# Coupling capacitance penalty from overlay in split metal layers

Two masks print alternate trenches of one metal layer. Without overlay error, every wire is separated from each neighbour by a dielectric gap $g$. A relative displacement $d$ of the two trench patterns turns the two gaps of a wire into $g+d$ and $g-d$. In the parallel-plate model, the total sidewall capacitance of the wire to its two neighbours then becomes

$$
C(d)=\frac{C(0)}{1-d^2/g^2},\qquad |d|<g .
$$

The total rises at second order in $d$, whereas each separate coupling changes at first order.

## Premises and conventions

1. **Pattern.** The wires are parallel and lie at a nominal centre-to-centre pitch $p$. They belong alternately to mask A and mask B. Each exposure and its etch define trenches of width $w$, which are then filled with metal. The nominal gap is $g=p-w$.
2. **Overlay.** Pattern B is rigidly displaced by $d$ relative to pattern A, perpendicular to the wires. Positive $d$ points to the right. The displacement leaves trench width and height unchanged, and $|d|<g$.
3. **Conductors.** Each wire is an equipotential with plane vertical sidewalls of height $h$.
4. **Dielectric.** The gaps are filled with a linear, isotropic, homogeneous dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, free of space charge.
5. **Field.** Between two facing sidewalls, the potential depends on the coordinate across the gap alone. Fields from the top and bottom faces, and couplings beyond the nearest neighbours, are left out of the model.
6. **Capacitance.** All capacitances are per unit wire length. The total capacitance $C$ is the charge per unit length on a wire divided by its potential when both neighbours are held at zero potential.

The wire considered has a neighbour on each side. The dimensionless overlay is $u=d/g$, so $|u|<1$.

## Results

**A. Separate couplings.** For a wire of mask B, the couplings to the left and right neighbours are

$$
c_L=\frac{\varepsilon h}{g+d},\qquad c_R=\frac{\varepsilon h}{g-d}.
$$

For a wire of mask A, the two expressions are exchanged.

**B. Total coupling.** For wires of both masks,

$$
C(d)=\frac{2\varepsilon h}{g}\,\frac{1}{1-u^2},\qquad
\frac{C(d)-C(0)}{C(0)}=\frac{u^2}{1-u^2}.
$$

**C. Unequal neighbour potentials.** If a wire of mask B is at potential $V$ and its neighbours are at $V_L$ and $V_R$, its sidewall charge per unit length is

$$
Q=C(d)\left[V-\frac{V_L+V_R}{2}+\frac{u}{2}(V_L-V_R)\right].
$$

The first-order change of $Q$ with overlay vanishes if and only if $V_L=V_R$.

**D. Overlay budget.** The relative rise of $C$ does not exceed a chosen $r>0$ if and only if

$$
|d|\le g\sqrt{\frac{r}{1+r}} .
$$

**E. Distributed overlay.** Let $d$ vary between layers or positions with $|d|\le D<g$, and let angle brackets denote the mean over its distribution. Then

$$
1+\frac{\langle d^2\rangle}{g^2}\le
\frac{\langle C\rangle}{C(0)}\le
1+\frac{\langle d^2\rangle}{g^2-D^2}.
$$

For a uniform distribution between $-D$ and $D$, with $D>0$,

$$
\frac{\langle C\rangle}{C(0)}=\frac{g}{D}\,\operatorname{artanh}\frac{D}{g}.
$$

**F. Other coupling laws.** Replace the parallel-plate law by a coupling $c(s)$ that depends on the width $s$ of its own gap and is twice continuously differentiable for $g-|d|\le s\le g+|d|$. The total $c(g+d)+c(g-d)$ has no first-order term in $d$. If $c''(s)\ge0$ throughout this interval, the total is at least $2c(g)$.

## Proofs

### Step 1: the two gaps

Place the centres of the A wires at $2np$ and those of the B wires at $(2n+1)p+d$, where $n$ is an integer. For the B wire at $(2n+1)p+d$, the centre distances to its neighbours are

$$
[(2n+1)p+d]-2np=p+d,
$$

$$
(2n+2)p-[(2n+1)p+d]=p-d .
$$

Half a wire width lies at each end of a centre distance. Subtracting $w$ therefore gives the left gap $p+d-w=g+d$ and the right gap $p-d-w=g-d$.

For the A wire at $2np$, the right neighbour is at $(2n+1)p+d$ and the left neighbour at $(2n-1)p+d$. The right gap is therefore $g+d$ and the left gap $g-d$. Each wire has the same pair of gaps, in an order set by its mask. The sum of the pair remains $2g$ under displacement.

### Step 2: capacitance of one gap

Let a gap have width $s$, and let $x$ run across it from the wire at potential $V$ to a neighbour at zero potential. Without space charge, and with uniform permittivity, the potential obeys

$$
\frac{d^2\phi}{dx^2}=0,\qquad \phi(0)=V,\qquad \phi(s)=0 .
$$

Two integrations and the boundary values give

$$
\phi(x)=V\left(1-\frac{x}{s}\right),\qquad
E=-\frac{d\phi}{dx}=\frac{V}{s}.
$$

At the surface of the wire, Gauss's law gives the free surface charge density $\varepsilon E$, because the electrostatic field inside the conductor is zero. Multiplication by the sidewall height gives the charge per unit length, $\varepsilon hV/s$. The coupling is consequently

$$
c(s)=\frac{\varepsilon h}{s}.
$$

The field energy gives the same coefficient:

$$
\int_0^s \frac{\varepsilon}{2}\left(\frac{V}{s}\right)^2h\,dx
=\frac12\,\frac{\varepsilon h}{s}\,V^2
=\frac12\,c(s)V^2 .
$$

Inserting $s=g+d$ and $s=g-d$ proves result A.

### Step 3: the total

With both neighbours at zero potential, the charges on the two sidewalls add. Hence

$$
\begin{aligned}
C(d)&=\frac{\varepsilon h}{g+d}+\frac{\varepsilon h}{g-d}\\
&=\varepsilon h\,\frac{(g-d)+(g+d)}{(g+d)(g-d)}\\
&=\frac{2\varepsilon hg}{g^2-d^2}.
\end{aligned}
$$

Division of numerator and denominator by $g^2$ gives

$$
C(d)=\frac{2\varepsilon h}{g}\,\frac{1}{1-d^2/g^2}.
$$

At $d=0$ this is $C(0)=2\varepsilon h/g$. The ratio $C(d)/C(0)$ is therefore $1/(1-u^2)$, and subtraction of one gives $u^2/(1-u^2)$. Exchanging the two gaps leaves their sum of couplings unchanged, so the result holds for both masks. This proves result B.

The numerator in the second line comes from the sum of the gaps, which overlay preserves. The denominator is their product, which overlay lowers from $g^2$ to $g^2-d^2$. This lower product is the source of the penalty. The permittivity and the wire height cancel from the ratio.

### Step 4: orders in overlay

Relative to the nominal coupling $c_0=\varepsilon h/g$, the separate changes are

$$
\frac{c_L}{c_0}-1=-\frac{u}{1+u}=-u+u^2-u^3+\cdots,
$$

$$
\frac{c_R}{c_0}-1=\frac{u}{1-u}=u+u^2+u^3+\cdots .
$$

These geometric series converge because $|u|<1$. Their leading terms have equal magnitude and opposite sign. In the sum, all odd powers cancel:

$$
\frac{C(d)}{C(0)}
=\frac12\left(\frac{c_L}{c_0}+\frac{c_R}{c_0}\right)
=1+u^2+u^4+\cdots .
$$

The leading relative rise is therefore $u^2$. The remainder after this term follows from the closed form:

$$
\frac{1}{1-u^2}-(1+u^2)=\frac{u^4}{1-u^2}.
$$

It is nonnegative, so the quadratic estimate does not exceed the parallel-plate result.

### Step 5: neighbour potentials

The charge on each sidewall is its coupling multiplied by the potential difference across its gap. For a B wire,

$$
Q=c_L(V-V_L)+c_R(V-V_R).
$$

The couplings can be written as fractions of the total:

$$
c_L=\frac{\varepsilon h}{g}\,\frac{1-u}{1-u^2}
=\frac{1-u}{2}\,C(d),
$$

$$
c_R=\frac{\varepsilon h}{g}\,\frac{1+u}{1-u^2}
=\frac{1+u}{2}\,C(d).
$$

Substitution into $Q$ and collection of the terms in $V_L$ and $V_R$ give result C. Since $C(d)$ has zero derivative at $d=0$, the derivative of the charge comes from the explicit factor $u$:

$$
\left.\frac{dQ}{dd}\right|_{d=0}
=\frac{C(0)}{2g}(V_L-V_R)
=\frac{\varepsilon h}{g^2}(V_L-V_R).
$$

It vanishes if and only if the neighbour potentials are equal.

Two cases show the distinction. If both neighbours are at the same potential $V_N$, then $Q=C(d)(V-V_N)$, and the charge carries the second-order factor. If the left neighbour follows the wire, $V_L=V$, while $V_R=0$, then $Q=c_RV$, and the charge changes at first order.

The same expression gives the potential of an uncharged, isolated wire whose capacitances are those of its two sidewalls. Setting $Q=0$ with $V_L=0$ and $V_R=V_A$ yields

$$
V=\frac{1+u}{2}\,V_A .
$$

This crosstalk potential is linear in overlay, although the total coupling has no linear term.

### Step 6: overlay budget

The condition on the relative rise is

$$
\frac{u^2}{1-u^2}\le r .
$$

Because $1-u^2>0$, multiplication by this denominator preserves the inequality:

$$
u^2\le r-ru^2,\qquad (1+r)u^2\le r .
$$

Division by $1+r>0$ and a square root give result D. Each operation is reversible under the stated conditions. The permitted overlay is proportional to the gap at fixed $r$.

### Step 7: distributed overlay

For every permitted displacement,

$$
\frac{C(d)}{C(0)}-1=\frac{d^2}{g^2-d^2}.
$$

Since $0\le d^2\le D^2<g^2$, the denominator lies between $g^2-D^2$ and $g^2$. Consequently,

$$
\frac{d^2}{g^2}\le\frac{C(d)}{C(0)}-1\le\frac{d^2}{g^2-D^2}.
$$

Taking the mean preserves both inequalities and proves the bounds in result E. If the overlay has mean $\mu$ and variance $\sigma^2$, then $\langle d^2\rangle=\mu^2+\sigma^2$. A zero mean overlay with nonzero variance thus still raises the mean capacitance.

For the uniform distribution, the probability density is $1/(2D)$. With $y=d/g$,

$$
\begin{aligned}
\frac{\langle C\rangle}{C(0)}
&=\frac{1}{2D}\int_{-D}^{D}\frac{dd}{1-d^2/g^2}\\
&=\frac{g}{2D}\int_{-D/g}^{D/g}\frac{dy}{1-y^2}\\
&=\frac{g}{D}\operatorname{artanh}\frac{D}{g}.
\end{aligned}
$$

The last line uses the antiderivative $\operatorname{artanh}y$ and its odd symmetry.

### Step 8: other coupling laws

Define $T(t)=c(g+t)+c(g-t)$. Its derivatives are

$$
T'(t)=c'(g+t)-c'(g-t),\qquad
T''(t)=c''(g+t)+c''(g-t).
$$

Thus $T'(0)=0$, which removes the first-order term. Taylor's theorem with integral remainder gives

$$
T(d)=2c(g)+\int_0^d(d-t)
\left[c''(g+t)+c''(g-t)\right]dt .
$$

The function $T$ is even, so it suffices to take $d\ge0$. The factor $d-t$ is then nonnegative over the integration range. If $c''\ge0$, the integral is nonnegative, which proves result F.

For the parallel-plate law, $c''(s)=2\varepsilon h/s^3>0$. The integral equals the capacitance rise found in step 3:

$$
T(d)-2c(g)=\frac{2\varepsilon h\,d^2}{g(g^2-d^2)}.
$$

## Numerical illustration

Consider a model of copper wires in porous organosilicate with nominal gaps of 32 nm and an overlay of 4 nm. The copper enters as an equipotential conductor. The porous dielectric enters as a homogeneous medium with an assumed relative permittivity of 2.5, and the wires have an assumed height of 60 nm.

The gaps of a B wire become 36 nm on the left and 28 nm on the right. The dimensionless overlay is $u=$ 0.125. Results A and B give:

| Capacitance per length | No overlay (pF/m) | With overlay (pF/m) | Relative change (%) |
|---|---:|---:|---:|
| Left coupling | 41.5 | 36.9 | −11.1 |
| Right coupling | 41.5 | 47.4 | 14.3 |
| Total | 83.0 | 84.3 | 1.59 |

The total is multiplied by 1.0159. Its relative rise is smaller than the magnitude of either separate change. The capacitances in pF/m depend on the assumed permittivity and height, whereas the relative changes depend on $d/g$ alone.

Step 4 is illustrated by the relative changes of the two couplings and of their total, plotted against overlay for a B wire with the nominal gap held at 32 nm. At $d=0$ the separate couplings pass through zero change with opposite slopes, whereas the total has a flat minimum there and rises for either sign of $d$. The vertical line marks the overlay of 4 nm used in the table.

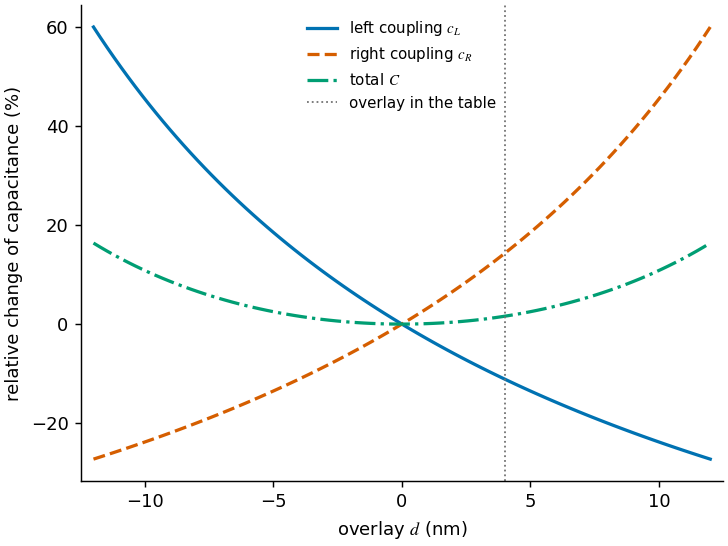

For a permitted rise of 1 % in the total, result D limits the overlay magnitude to 3.18 nm, which is below the overlay of this example. If the overlay were instead distributed uniformly between $-$4 nm and $+$4 nm, result E would give a mean rise of 0.526 %.